## The Wigner–Eckart theorem for the group O in a two-hole ion

**Student:** The magnetic-dipole transition ${}^3A_2\to{}^3T_2$ of an octahedral $d^8$ ion has three final orbital states and three field directions. Why should one number fix all nine matrix elements?

**Lecturer:** Because they form an invariant tensor. Take the 24 rotations of the octahedron, the group $O$. Write its irreducible representations (irreps) $A_1,A_2,E,T_1,T_2$ as real orthogonal matrices, the same for states and operators. Let $|a\alpha\rangle$, $|b\beta\rangle$ and the operator $X(f\varphi)$ transform as the irreps $a,b,f$, with Greek letters labelling components.

Rotating states and operator together leaves a matrix element unchanged, so the array of elements is an invariant of $a\otimes b\otimes f$. The number of independent invariants is $\frac1{24}\sum_g\chi_a(g)\chi_b(g)\chi_f(g)$, and the characters $\chi$ of $O$ give 0 or 1 for each triple. For 0 the elements vanish. For 1 we choose a real, normalised invariant $V$ and obtain the Wigner–Eckart theorem:

$$\langle a\alpha|X(f\varphi)|b\beta\rangle=V(abf;\alpha\beta\varphi)\,\langle a\Vert X\Vert b\rangle,\qquad \sum_{\alpha\beta\varphi}V^2=1.\tag{1}$$

The squared moduli of the elements therefore add up to $|\langle a\Vert X\Vert b\rangle|^2$, that of the reduced element.

**Student:** That proves $V$ exists, but it gives me no values.

**Lecturer:** Two substitutions generate $O$: $C_3$ sends $x\to y\to z\to x$, and $C_4$ sends $x\to y$, $y\to-x$. Let the components of $T_1$ transform as $x,y,z$, and those of $T_2$, also labelled $x,y,z$, as $yz,zx,xy$. Their matrices are equal for $C_3$ and opposite for $C_4$. The single component of $A_2$, labelled 0, is even under $C_3$ and odd under $C_4$. So $T_2\otimes A_2$ has the matrices of $T_1$, and its invariant with $T_1$ is the scalar product:

$$V(T_2A_2T_1;\alpha0\varphi)=\delta_{\alpha\varphi}/\sqrt3.\tag{2}$$

For three $T$ irreps, the half-turns about the axes remove an entry unless $\alpha,\beta,\varphi$ all differ. $C_3$ makes cyclic orders equal. $C_4$ gives $V_{yxz}=-(-1)^mV_{xyz}$, where $m$ counts the $T_2$ irreps. Six entries of equal size remain, so with the Levi-Civita symbol

$$\begin{aligned}V(T_1T_1T_1)=V(T_2T_2T_1)&=\epsilon_{\alpha\beta\varphi}/\sqrt6,\\ V(T_2T_2T_2)=V(T_1T_1T_2)&=|\epsilon_{\alpha\beta\varphi}|/\sqrt6.\end{aligned}\tag{3}$$

The overall sign of each array is a convention, and I take the $xyz$ entry positive.

**Student:** Then the sign under an exchange of columns must be a convention too.

**Lecturer:** In part. A column is an irrep together with its component label. Define $(-1)^a=-1$ for $A_2$ and $T_1$, and $+1$ for $A_1$, $E$ and $T_2$. The rule is that exchanging two columns multiplies $V$ by $(-1)^{a+b+f}$.

If the two columns carry the same irrep, the rule is forced. By the characters, the symmetric square of each irrep is built from $A_1,E,T_2$, and the antisymmetric square from $A_2,T_1$. The third irrep thus decides the sign: $T_1T_1T_1$ is odd and $T_2T_2T_2$ is even, as in (3). Exchanging different irreps relates two separately defined arrays, and we choose their signs to obey the rule.

**Student:** I want to see these patterns come out of wavefunctions, without using $V$.

**Lecturer:** Take a model Ni²⁺ centre on an octahedral site of a memory oxide. It has two holes in five $d$ orbitals with a common radial function, a spherically symmetric repulsion and no spin–orbit coupling. The field puts the $e$ orbitals an energy $\Delta$ above the $t_2$ orbitals. Up to a common factor,

$$u_z=\frac{2z^2-x^2-y^2}{\sqrt3},\qquad v_z=x^2-y^2,\qquad t_z=2xy,$$

and $C_3$ generates the copies labelled $x$ and $y$. The three $t_k$ span $t_2$. Each pair $(u_k,v_k)$ is an orthonormal basis of $e$, turned by $2\pi/3$ against the other pairs, so

$$\langle u_j|u_k\rangle=\langle v_j|v_k\rangle=-\tfrac12\qquad(j\ne k).$$

In units of $\hbar$, the operator $l_z=-i(x\partial_y-y\partial_x)$ gives

$$\begin{gathered}l_zu_z=0,\qquad l_zv_z=2i\,t_z,\qquad l_zt_z=-2i\,v_z,\\ l_zt_x=-i\,t_y,\qquad l_zt_y=i\,t_x,\end{gathered}\tag{4}$$

with cyclic copies for $l_x$ and $l_y$. A traceless one-electron matrix acts on holes as minus its transpose. Since $\mathbf l$ is Hermitian and imaginary here, the holes obey (4) as well, and $\mathbf L=\mathbf l(1)+\mathbf l(2)$ is a $T_1$ operator.

Write $[pr]=\big(p(1)r(2)-r(1)p(2)\big)/\sqrt2$ for the orbital part of a spin triplet. Applying $C_3$ and $C_4$ identifies

$$|A_2\rangle=[u_kv_k],\qquad |T_2k\rangle=[u_kt_k],\qquad |T_1k\rangle=[v_kt_k].$$

The first is the same for each $k$, because a rotation of the pair $(u,v)$ has determinant 1.

**Student:** Those are single determinants. Surely the repulsion mixes them with others.

**Lecturer:** There are ten triplet orbital functions, and the remaining three, $[t_xt_y]$ and its cyclic copies, form a second $T_1$. So $A_2$ and $T_2$ occur once each and have no partner to mix with. The free-ion triplets are ${}^3F$ and ${}^3P$, and ${}^3P$ transforms as $T_1$. Both our levels therefore lie in ${}^3F$ and share one repulsion energy, which leaves ${}^3T_2$ at $\Delta$ above ${}^3A_2$. The two $T_1$ sets can mix, but (1) does not require eigenstates, so $[v_kt_k]$ remains a valid test basis.

Now (4) gives

$$L_\varphi|A_2\rangle=[u_\varphi\,(l_\varphi v_\varphi)]=2i\,|T_2\varphi\rangle.$$

Your nine elements are $2i\,\delta_{\alpha\varphi}$, the pattern of (2).

**Student:** A diagonal matrix does not test (3). Where are $\epsilon$ and $|\epsilon|$?

**Lecturer:** Inside the $T$ sets. Let $w$ stand for $u$ or $v$. If a one-hole operator $\xi$ has no elements between $e$ orbitals, then

$$\langle[w_\alpha t_\alpha]|\,\xi(1)+\xi(2)\,|[w_\beta t_\beta]\rangle=\langle w_\alpha|w_\beta\rangle\langle t_\alpha|\xi|t_\beta\rangle.$$

By (4), $\mathbf l$ qualifies and $\langle t_\alpha|l_\varphi|t_\beta\rangle=i\epsilon_{\alpha\beta\varphi}$. Both $T$ sets thus have the elements $-\frac i2\epsilon_{\alpha\beta\varphi}$.

For a $T_2$ operator take $q_z=l_xl_y+l_yl_x$ with its cyclic copies, and $Q_\varphi=q_\varphi(1)+q_\varphi(2)$. It qualifies because $l_x$ and $l_y$ send the $e$ orbitals into the orthogonal orbitals $t_x$ and $t_y$. Within $t_2$, the nonzero elements of $q_z$ are

$$\langle t_x|q_z|t_y\rangle=\langle t_y|q_z|t_x\rangle=\langle l_xt_x|l_yt_y\rangle+\langle l_yt_x|l_xt_y\rangle=-2-1=-3.$$

The overlap $-\frac12$ turns this into $\frac32|\epsilon_{\alpha\beta\varphi}|$. Each array is one constant times the $V$ of (2) or (3):

| $abf$ | Operator | Model elements | Reduced element | Sum of squared moduli |
|---|---|---|---|---|
| $T_2A_2T_1$ | $L$ | $2i\,\delta_{\alpha\varphi}$ | $2\sqrt3\,i$ | 12.0 |
| $T_1T_1T_1$ | $L$ | $-\frac i2\epsilon_{\alpha\beta\varphi}$ | $-i\sqrt6/2$ | 1.5 |
| $T_2T_2T_1$ | $L$ | $-\frac i2\epsilon_{\alpha\beta\varphi}$ | $-i\sqrt6/2$ | 1.5 |
| $T_2T_2T_2$ | $Q$ | $\frac32\lvert\epsilon_{\alpha\beta\varphi}\rvert$ | $3\sqrt6/2$ | 13.5 |

In each row the sum equals the squared modulus of the reduced element, as (1) demands.

**Student:** The first row cannot be the whole transition strength, because the magnetic moment contains spin.

**Lecturer:** The moment is $\boldsymbol\mu=-\mu_B(\mathbf L+g_e\mathbf S)$. The spin $\mathbf S$ leaves the orbital functions unchanged, and they are orthogonal, so its term drops out. $\mathbf L$ conserves the spin projection. For each initial spin projection the strength is

$$D=\sum_{\alpha\varphi}|\langle T_2\alpha|\mu_\varphi|A_2\rangle|^2=\mu_B^2\,|\langle T_2\Vert L\Vert A_2\rangle|^2=12\,\mu_B^2.$$

Closure checks this. The sum over all final orbital states is $\langle A_2|\mathbf L^2|A_2\rangle=3\cdot4$ for an $F$ term, and $A_2\otimes T_1=T_2$ sends all of it into our level.

For radiation in vacuum at $\omega=\Delta/\hbar$, the golden rule gives the oscillator strength and the spontaneous rate of each ${}^3T_2$ state:

$$f_{\rm osc}=\frac{2m_e\omega D}{3\hbar e^2c^2}=\frac{2\Delta}{m_ec^2},\qquad \Gamma=\frac{\mu_0\omega^3}{3\pi\hbar c^3}\,\frac D3.$$

Here $e$ is the elementary charge, and $D/3$ is the share of one upper orbital state. With an assumed $\Delta$ of 1.0 eV, the model's line lies at 1240 nm, with $f_{\rm osc}$ = 3.91 × 10⁻⁶ and $\Gamma$ = 56.6 s⁻¹.

**Student:** So did octahedral symmetry give us the 12?

**Lecturer:** No, that came from the $d$ orbitals through (4). Keep the states, and multiply the elements of $\mathbf l$ between $e$ and $t_2$ by an assumed factor $\kappa$ = 0.8. The operator still transforms as $T_1$, and the nine elements become $2i\kappa\,\delta_{\alpha\varphi}$. The strength falls to $12\kappa^2\mu_B^2$ = 7.68 $\mu_B^2$, and $f_{\rm osc}$ to 2.50 × 10⁻⁶. The whole change sits in the reduced element, while $V$ remains $\delta_{\alpha\varphi}/\sqrt3$.

Which reduced elements does $\kappa$ change? The plot shows their squared moduli against $\kappa$ for the three $L$ rows of the table, with the states held fixed. That of the transition grows as $\kappa^2$ and reaches 12.0 at $\kappa=1$, while those within the two $T$ sets stay at 1.5, because they involve $\mathbf l$ only inside $t_2$.

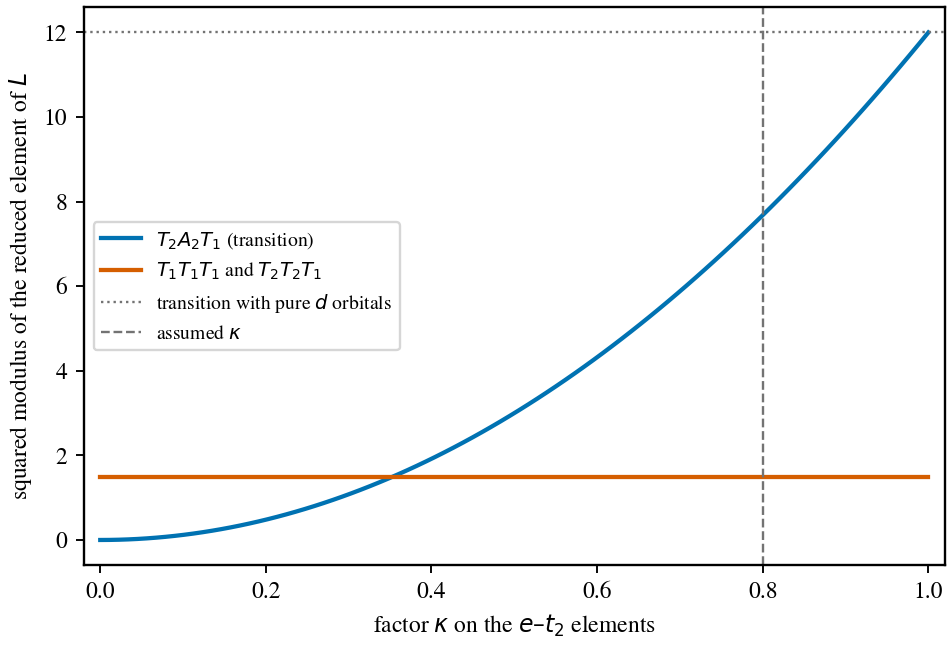

